Dear colleague,

The Mott-Schottky line of an n-type silicon electrode keeps its slope when a constant Helmholtz capacitance lies in series with the depletion layer. The Helmholtz layer moves the intercept. Both statements follow from one charge balance, which I derive here in full.

PREMISES AND CONVENTIONS

All charges and capacitances are per unit area. The symbol q is the positive elementary charge, k is Boltzmann's constant and T the temperature. I write U_T = kT/q for the thermal voltage, ε = ε_r ε₀ for the permittivity of silicon, and β = q ε N_D for a combination that recurs.

(a) The electrode is planar, and its donors have uniform density N_D and are all ionised. It is thick enough to end in a neutral bulk.

(b) The electrons are in equilibrium with the bulk and obey Boltzmann statistics. The charge of the holes is left out.

(c) No charge crosses the interface, and any charge in surface states is fixed. A change of the silicon charge Q is therefore balanced by an equal and opposite change of the ionic charge across the Helmholtz layer.

(d) The Helmholtz capacitance C_H is constant. The potential drops in the solution beyond this layer and at the back contact do not change with Q.

(e) V is the potential of the silicon back contact against a reference electrode in the solution. The flat-band potential V_fb is the value of V at which Q = 0. The measured capacitance is C = dQ/dV, with the electrons following the test signal and the donors staying fixed.

STEP 1: THE CHARGE IN THE SILICON

Let x run from the surface into the silicon, and let ψ(x) be the electrostatic potential measured from its value in the neutral bulk. In depletion the surface lies at ψ = −φ, with band bending φ > 0. By (b) the electron density is N_D exp(ψ/U_T), so Poisson's equation reads

ψ″ = −(q N_D/ε) [1 − exp(ψ/U_T)].   (1)

Multiply by ψ′. The left side becomes the derivative of ψ′²/2. Now integrate from the surface to the bulk, where ψ = 0 and ψ′ = 0:

−ψ′(0)²/2 = −(q N_D/ε) ∫ [1 − exp(ψ/U_T)] dψ,   with ψ from −φ to 0.

The integral equals φ − U_T + U_T exp(−φ/U_T). Hence

ψ′(0)² = (2 q N_D/ε) [φ − U_T + U_T exp(−φ/U_T)].   (2)

The bracket vanishes at φ = 0 and has the derivative 1 − exp(−φ/U_T), which is positive for φ > 0. The bracket is therefore positive in depletion. The same integration started at any depth gives the same form with −ψ in place of φ, so ψ′ keeps its sign while ψ climbs from −φ to 0. That sign is positive.

The charge in the silicon is the integral of the charge density −ε ψ″ over x, which gives Q = ε ψ′(0). With (2),

Q² = 2β [φ − U_T + U_T exp(−φ/U_T)].   (3)

The electrode is depleted when φ is many times U_T. I use this as a premise and set exp(−φ/U_T) to zero. Then

Q² = 2β (φ − U_T),   or   φ = U_T + Q²/(2β).   (4)

The term U_T is what remains of the electrons in the tail at the inner edge of the depletion layer. Without them the integral in Step 1 would have been φ alone.

STEP 2: THE VOLTAGE BALANCE

The potential difference between the silicon bulk and the solution has two parts that vary with Q. The first is the band bending φ, from bulk to surface. The second is the change of the drop across the Helmholtz layer, from surface to solution. By (c) and (d) this change is Q/C_H, counted from flat band. Positive charge on the silicon side raises the silicon surface against the solution, so the two parts have the same sign. Fixed charges and dipoles at the interface add a constant, which V_fb contains. Therefore

V − V_fb = φ + Q/C_H.   (5)

Insert (4):

V − V_fb − U_T = Q²/(2β) + Q/C_H.   (6)

STEP 3: THE CAPACITANCE

Differentiate (6) with respect to Q. Since V_fb and U_T are constants,

1/C = dV/dQ = Q/β + 1/C_H.   (7)

The first term is dφ/dQ = 1/C_sc, the inverse capacitance of the depletion layer. Equation (7) is thus the series rule. Square it:

1/C² = Q²/β² + 2Q/(β C_H) + 1/C_H².   (8)

The first two terms together are 2/β times the right side of (6). Replacing them by 2/β times the left side removes Q altogether:

1/C² = 1/C_H² + [2/(q ε N_D)] (V − V_fb − kT/q).   (9)

This is the result. It holds under premises (a) to (e) together with the depletion premise of Step 1.

STEP 4: WHAT THE HELMHOLTZ LAYER DOES TO THE LINE

The slope of (9) against V is

d(1/C²)/dV = 2/(q ε N_D).   (10)

It does not contain C_H, so the doping follows from the slope without knowledge of the Helmholtz layer. Setting 1/C² = 0 in (9) gives the intercept of the extrapolated line on the voltage axis:

V₀ = V_fb + kT/q − q ε N_D/(2 C_H²).   (11)

To recover the flat-band potential from a fitted line, use V_fb = V₀ − kT/q + q ε N_D/(2 C_H²).

V is varied in the plot of (9) for three assumed values of C_H, with N_D = 1 × 10¹⁸ cm⁻³, T = 300 K, ε_r = 11.7 and an assumed V_fb = −0.4 V held fixed. The lines are parallel, and a smaller C_H moves the intercept to more negative potentials. Near and below the intercepts the lines are extrapolations, because the depletion premise does not hold there.

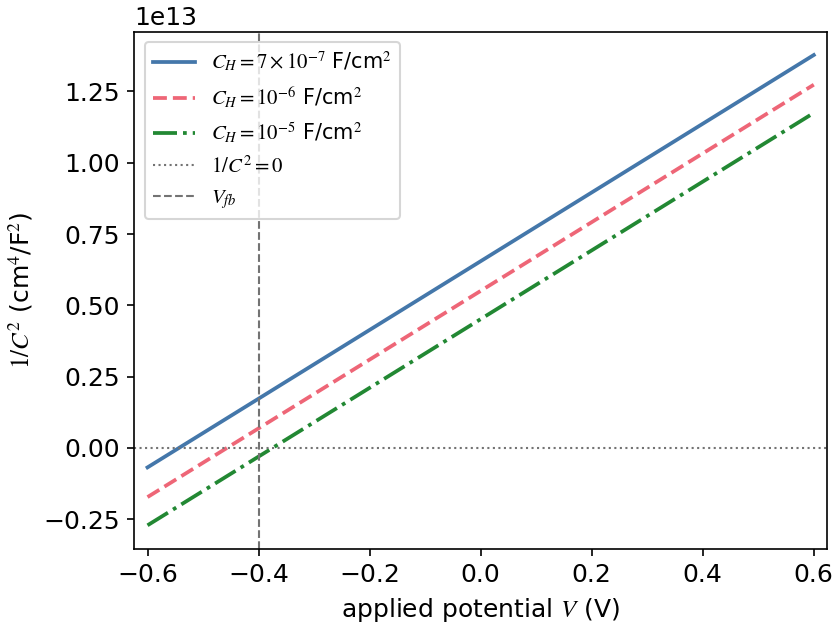

The cross term in (8) may seem to threaten the straight line, because it grows with Q. Written as (2/β)(Q/C_H), it is the slope times the Helmholtz drop. By (5), that same drop is missing from the band bending, which lowers Q²/β² by (2/β)(Q/C_H) compared with an electrode that has all of V − V_fb across the silicon. The two changes cancel, and 1/C_H² remains. If you use the series rule but assign the whole applied voltage to the silicon, you keep the cross term and lose its compensation.

For a numerical check it helps to have Q itself. Equation (6) is quadratic in Q, and its positive root is

Q = −β/C_H + √[β²/C_H² + 2β (V − V_fb − U_T)].   (12)

Its derivative with respect to V gives C, and the inverse square of that derivative is again (9).

NUMERICAL ILLUSTRATION

Take n-type silicon with N_D = 10¹⁵ cm⁻³ in dilute HF, in the dark, at T = 300 K. The relative permittivity is ε_r = 11.7 (compiled value, Ioffe Institute). For the interface I assume C_H = 10⁻⁵ F/cm² and V_fb = −0.4 V against the reference electrode. The results below therefore belong to this model electrode. Let the applied potential be V = 0.1 V.

The thermal voltage is kT/q = 25.9 mV, and the slope from (10) is 1.20 × 10¹⁶ cm⁴ F⁻² V⁻¹. The two terms of (9) are

1/C_H² = 1.00 × 10¹⁰ cm⁴/F²,

[2/(q ε N_D)] (V − V_fb − kT/q) = 5.71 × 10¹⁵ cm⁴/F².

Their sum gives C = 1.32 × 10⁻⁸ F/cm².

From (12) the silicon charge is Q = 1.25 × 10⁻⁸ C/cm². The Helmholtz layer takes up Q/C_H = 1.25 mV of the applied change, and the band bending is φ = 0.4987 V. The intercept lies at V₀ = −0.374 V. The Helmholtz term in (11) moves it by −8.30 × 10⁻⁷ V, a displacement smaller in size than the Helmholtz drop itself.

The depletion premise can be tested at this point. The discarded factor exp(−φ/U_T) is 4.2 × 10⁻⁹. Keeping it means solving (5) with the full charge (3), and replacing Q/β in (7) by Q/[β (1 − exp(−φ/U_T))], which is dφ/dQ from (3). The value of 1/C² found in this way differs from that of (9) by a relative amount below 10⁻⁶.